\section*{Threshold variance from random neighbour data}

A floating-gate memory cell, the victim, is programmed to a target threshold and verified. Afterwards $N$ neighbours are programmed, each from the same erased level $E$ to one of $M\ge 2$ equally likely levels $E+kD$ with $k=0,1,\dots,M-1$. The data of the neighbours are independent of each other and of the victim. With $g_i$ the coupling ratio of neighbour $i$, the variance of the victim's threshold about its target grows by
\begin{equation}
\sigma_{\mathrm I}^2=\frac{D^2(M^2-1)}{12}\sum_{i=1}^{N}g_i^2 .
\label{eq:result}
\end{equation}

\paragraph{``coupling ratio''.}
The ratio $g_i$ converts a threshold change of the neighbour into a threshold change of the victim. That it is a constant, the same for all data, follows from linear electrostatics. The premises are these: the dielectrics are linear; the channels and all electrodes other than the selected word line have fixed voltages during a read; a cell reaches its read current at a fixed floating-gate potential $\varphi^*$. Let $U$ be the voltage of the victim's word line, $Q_0$ the charge stored in the victim and $Q_i$ the charge stored in neighbour $i$. The potential of the victim's floating gate is then a linear function of $U$ and the charges, plus a constant $b$ from the fixed voltages:
\begin{equation}
\varphi=aU+p_0Q_0+\sum_i p_iQ_i+b ,\qquad a>0 .
\label{eq:phi}
\end{equation}
The coefficients depend on the geometry and the dielectrics. The threshold $V$ is the value of $U$ at which $\varphi=\varphi^*$. Solving for it and taking the change at fixed $Q_0$ gives
\begin{equation}
V=\frac{1}{a}\Bigl(\varphi^*-b-p_0Q_0-\sum_i p_iQ_i\Bigr),\qquad
\Delta V=-\sum_i\frac{p_i}{a}\,\Delta Q_i .
\label{eq:dv}
\end{equation}
The same argument applies when neighbour $i$ is read. Let $a_i$ be the coefficient of its word-line voltage and $r_i>0$ that of its own charge. Its own charge then changes its threshold by
\begin{equation}
x_i=-\frac{r_i}{a_i}\,\Delta Q_i .
\label{eq:xi}
\end{equation}
Eliminating $\Delta Q_i$ between \eqref{eq:dv} and \eqref{eq:xi} yields
\begin{equation}
\Delta V=\sum_i g_i x_i ,\qquad g_i=\frac{p_i\,a_i}{a\,r_i} .
\label{eq:super}
\end{equation}
No stored charge appears in $g_i$, so the shifts from several neighbours superpose. The convention for the levels follows from \eqref{eq:xi}: a neighbour at level $E+kD$ has $x_i=kD$, the change made by its own charge.

A case with two identical cells on separate word lines shows what $g$ contains. Let each floating gate have total capacitance $C_T$, capacitance $C_c$ to its own word line, none to the other word line, and $C_x$ to the other floating gate. The charge balance, with the fixed voltages set to zero, is
\begin{equation}
\begin{pmatrix}C_T&-C_x\\-C_x&C_T\end{pmatrix}
\begin{pmatrix}\varphi_0\\ \varphi_1\end{pmatrix}
=\begin{pmatrix}Q_0+C_cU_0\\ Q_1+C_cU_1\end{pmatrix}.
\label{eq:two}
\end{equation}
Inverting the matrix gives $p_1=C_x/\Delta$, $r_1=C_T/\Delta$ and $a=a_1=C_cC_T/\Delta$ with $\Delta=C_T^2-C_x^2$. Inserted in \eqref{eq:super}, these give $g=C_x/C_T$. The capacitance $C_c$ cancels because both thresholds are referred to a word line.

\paragraph{``Afterwards''.}
Verification compares the victim's threshold with its target while the later neighbours are still erased. Whatever those erased cells contribute to \eqref{eq:dv} is therefore part of the verified value. Write this value as $T+n$, with $T$ the target and $n$ the placement error. The later programming adds \eqref{eq:super}, so the final threshold is
\begin{equation}
V_{\mathrm f}=T+n+S,\qquad S=D\sum_{i=1}^{N}g_ik_i .
\label{eq:final}
\end{equation}
A cell whose charge is final before the victim is verified has $x_i=0$ from then on and drops out of the sum. The order of programming thus decides which neighbours are counted.

\paragraph{``equally likely''.}
Each $k_i$ takes the values $0,\dots,M-1$ with probability $1/M$. Its mean is
\begin{equation}
\langle k\rangle=\frac1M\sum_{k=0}^{M-1}k=\frac{M-1}{2}.
\label{eq:mean}
\end{equation}
The mean square needs the sum of squares. Summing the identity $(k+1)^3-k^3=3k^2+3k+1$ from $0$ to $M-1$ makes the left side telescope to $M^3$, so that
\begin{equation}
M^3=3\sum_{k=0}^{M-1}k^2+\frac{3M(M-1)}{2}+M .
\label{eq:tele}
\end{equation}
Solving for the sum and dividing by $M$ gives
\begin{equation}
\langle k^2\rangle=\frac{2M^2-3M+1}{6}=\frac{(M-1)(2M-1)}{6}.
\label{eq:square}
\end{equation}
The variance is the difference between the mean square and the squared mean:
\begin{equation}
\mathrm{Var}(k)=\frac{M-1}{12}\bigl[2(2M-1)-3(M-1)\bigr]=\frac{M^2-1}{12}.
\label{eq:vark}
\end{equation}
For $M=2$ this is $1/4$, the variance of a fair bit.

\paragraph{``independent of each other''.}
The variance of the sum in \eqref{eq:final} is a double sum over covariances:
\begin{equation}
\mathrm{Var}(S)=D^2\sum_{i}\sum_{j}g_ig_j\bigl(\langle k_ik_j\rangle-\langle k_i\rangle\langle k_j\rangle\bigr).
\label{eq:cov}
\end{equation}
For $i\ne j$ independence gives $\langle k_ik_j\rangle=\langle k_i\rangle\langle k_j\rangle$, and the term vanishes. Each term with $i=j$ equals $g_i^2\,\mathrm{Var}(k)$. With \eqref{eq:vark} the sum becomes \eqref{eq:result}.

Two side neighbours with the same ratio $g_s$ therefore contribute the factor $2g_s^2$, not $(2g_s)^2$. If their level indices have the correlation coefficient $\rho$, the two cross terms in \eqref{eq:cov} add $2\rho g_s^2$ in the same units, and the pair contributes
\begin{equation}
\sigma_{\mathrm{pair}}^2=\frac{D^2(M^2-1)}{12}\,2g_s^2(1+\rho).
\label{eq:rho}
\end{equation}
The factor $(2g_s)^2$ belongs to $\rho=1$, where both neighbours hold the same data.

\paragraph{``about its target''.}
The target $T$ is held fixed, so the variance describes the width of one level and not the distance between levels. Take $n$ to be independent of the neighbour data. Its covariance with $S$ is then zero, and
\begin{equation}
\mathrm{Var}(V_{\mathrm f}\mid T)=\sigma_n^2+\sigma_{\mathrm I}^2 ,
\label{eq:total}
\end{equation}
where $\sigma_n^2$ is the variance of $n$. Since the neighbour data are also independent of $T$, the added term is the same for every victim level.

Interference also moves the centre of the level. From \eqref{eq:mean} and \eqref{eq:final},
\begin{equation}
\langle S\rangle=\frac{D(M-1)}{2}\sum_i g_i .
\label{eq:shift}
\end{equation}
This shift is a constant. Raising the read references by the same amount compensates it and leaves \eqref{eq:total} unchanged.

\paragraph{``levels $E+kD$''.}
The erased level is itself one of the $M$ equally spaced levels. Suppose instead that the first programmed level lies a distance $A$ above $E$, while the programmed levels keep the spacing $D$. Let $u=0$ for $k=0$ and $u=1$ otherwise. The neighbour's change is then
\begin{equation}
x=Dk+(A-D)u .
\label{eq:gap}
\end{equation}
Since $u$ equals 1 with probability $(M-1)/M$, its variance is $(M-1)/M^2$. Since $ku=k$, its covariance with $k$ is $\langle k\rangle\,(1-\langle u\rangle)=(M-1)/(2M)$. Hence
\begin{equation}
\mathrm{Var}(x)=\frac{D^2(M^2-1)}{12}+\frac{D(A-D)(M-1)}{M}+\frac{(A-D)^2(M-1)}{M^2}.
\label{eq:gapvar}
\end{equation}
For $A=D$ the last two terms vanish. For $A>D$ both are positive, and \eqref{eq:result} underestimates the width. For $M=2$ the three terms combine to $A^2/4$, as they must when $A$ is the one distance present.

\paragraph{``the same erased level''.}
Let the erased level of a neighbour be $E+e$, where $e$ has mean zero and variance $s^2$ and is independent of the data. Programming to $k\ge1$ ends at $E+kD$ whatever the start, so $x=kD-e$. A neighbour with $k=0$ is left alone, so $x=0$. The mean of $x$ remains $D(M-1)/2$, because $e$ averages to zero. In the mean square the cross term $-2kDe$ also averages to zero, while $e^2$ contributes with the probability $(M-1)/M$ that the cell is programmed:
\begin{equation}
\mathrm{Var}(x)=\frac{D^2(M^2-1)}{12}+\frac{M-1}{M}\,s^2 .
\label{eq:spread}
\end{equation}
A fixed erased level means $s=0$, which removes the second term. With $s>0$, a neighbour that ends precisely on its level still passes on the uncertainty of its start.

\paragraph{``each from the erased level''.}
The full excursion $kD$ counts because the neighbour makes all of it after the victim's verification. Let $M=2m$ and write $k=mb+c$, with $b$ equal to 0 or 1 and $c=0,\dots,m-1$. Each pair $(b,c)$ belongs to one $k$, so $b$ and $c$ are independent and uniformly distributed. If the neighbour already stands at $E+mbD$ when the victim is verified, the later change is $x=cD$. Equation \eqref{eq:vark} with $m$ in place of $M$ gives
\begin{equation}
\mathrm{Var}(x)=\frac{D^2(m^2-1)}{12},\qquad
\frac{m^2-1}{4m^2-1}=\frac{\mathrm{Var}(cD)}{\mathrm{Var}(kD)} .
\label{eq:coarse}
\end{equation}
For $M=4$ the ratio is $1/5$. The final data are the same in both orders; what differs is the part of the motion that the victim's verification has already absorbed.

\paragraph{``variance''.}
The sum $S$ is bounded, and its variance does not give its largest value. For $g_i>0$ it runs from zero, with all neighbours left erased, to $D(M-1)\sum_i g_i$, with all at the top level. Both ends lie at the distance $\langle S\rangle$ from the mean. Dividing \eqref{eq:shift} by the square root of \eqref{eq:result} gives this distance in standard deviations:
\begin{equation}
\frac{\langle S\rangle}{\sigma_{\mathrm I}}=\sqrt{\frac{3(M-1)}{M+1}}\;\frac{\sum_i g_i}{\sqrt{\sum_i g_i^2}} .
\label{eq:extreme}
\end{equation}
Each end requires one particular level in every neighbour and has probability $M^{-N}$.

\paragraph{Two side neighbours and one next-word-line neighbour.}
Take a model array in which the victim is programmed first, then its two side neighbours on the same word line, then the neighbour on the next word line. All other cells have either reached their final charge before the victim's verification or have zero coupling to it. Thus $N=3$. Each cell has 4 levels with an assumed spacing $D$ of 1.0 V. The assumed coupling ratios are 0.04 for each side neighbour and 0.07 for the next-word-line neighbour. The placement error has an assumed standard deviation of 80 mV.

The sum of squares is
\begin{equation}
\sum_i g_i^2=2\times 0.04^2+0.07^2=0.0081 ,
\label{eq:numg}
\end{equation}
and \eqref{eq:result} gives
\begin{equation}
\sigma_{\mathrm I}=D\sqrt{\frac{M^2-1}{12}\sum_i g_i^2}=101\ \mathrm{mV}.
\label{eq:numsigma}
\end{equation}
By \eqref{eq:total} the standard deviation of a victim level rises from 80 mV to 129 mV. By \eqref{eq:shift} its centre moves up by 225 mV. The extremes of the interference lie 2.24 standard deviations $\sigma_{\mathrm I}$ from its mean, and each occurs with a probability of 1.6\%.

The two side neighbours together cause the larger part of the mean shift, since their ratios add to more than that of the next-word-line neighbour. In the variance the order is reversed: the squares count, and the single next-word-line neighbour supplies 60.5\% of $\sigma_{\mathrm I}^2$.

The next-word-line neighbour's share of the variance $\sigma_{\mathrm I}^2$ is plotted against its share of the mean shift as its coupling ratio varies, with each side neighbour held at $g_s=0.04$. The two shares are equal where all three ratios are equal; above that point the share of the variance is the larger. It passes one half at a ratio of 0.0566, the share of the mean shift only at 0.0800, and the model array lies between these values, where the order is reversed.

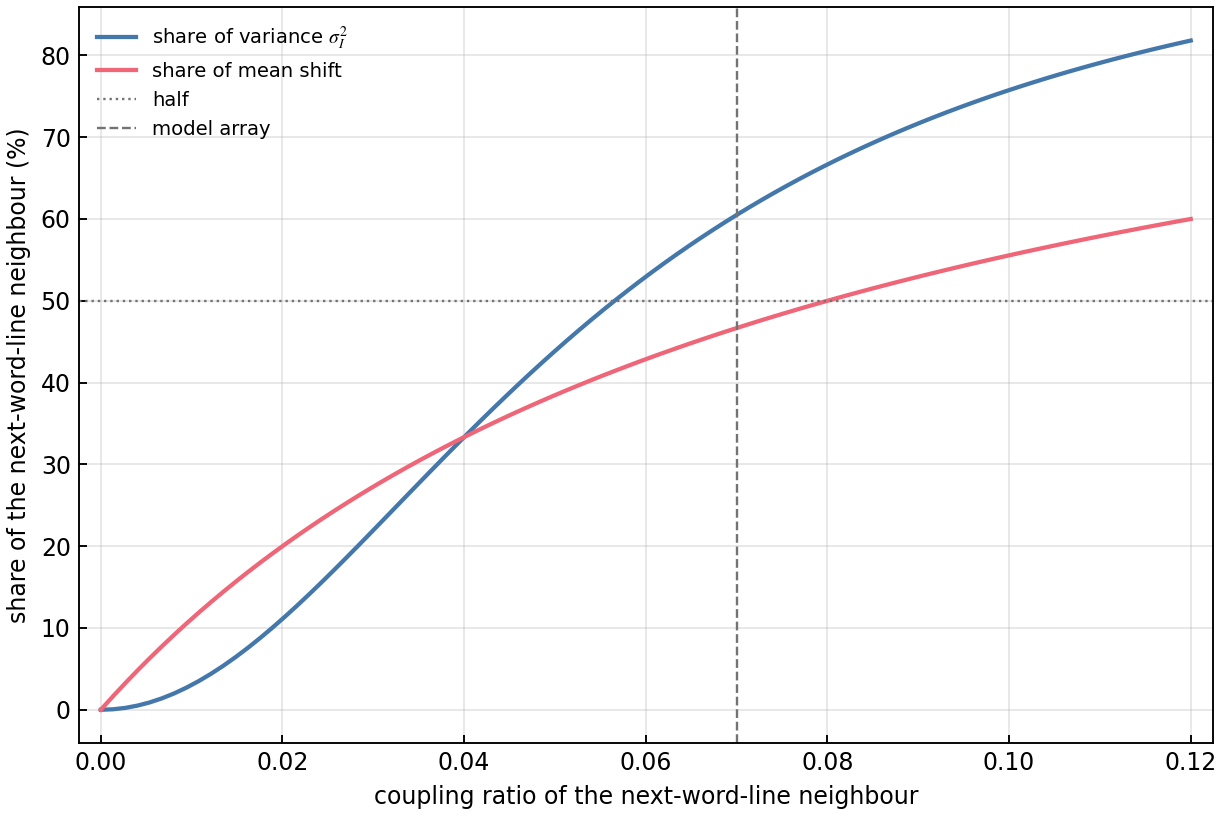

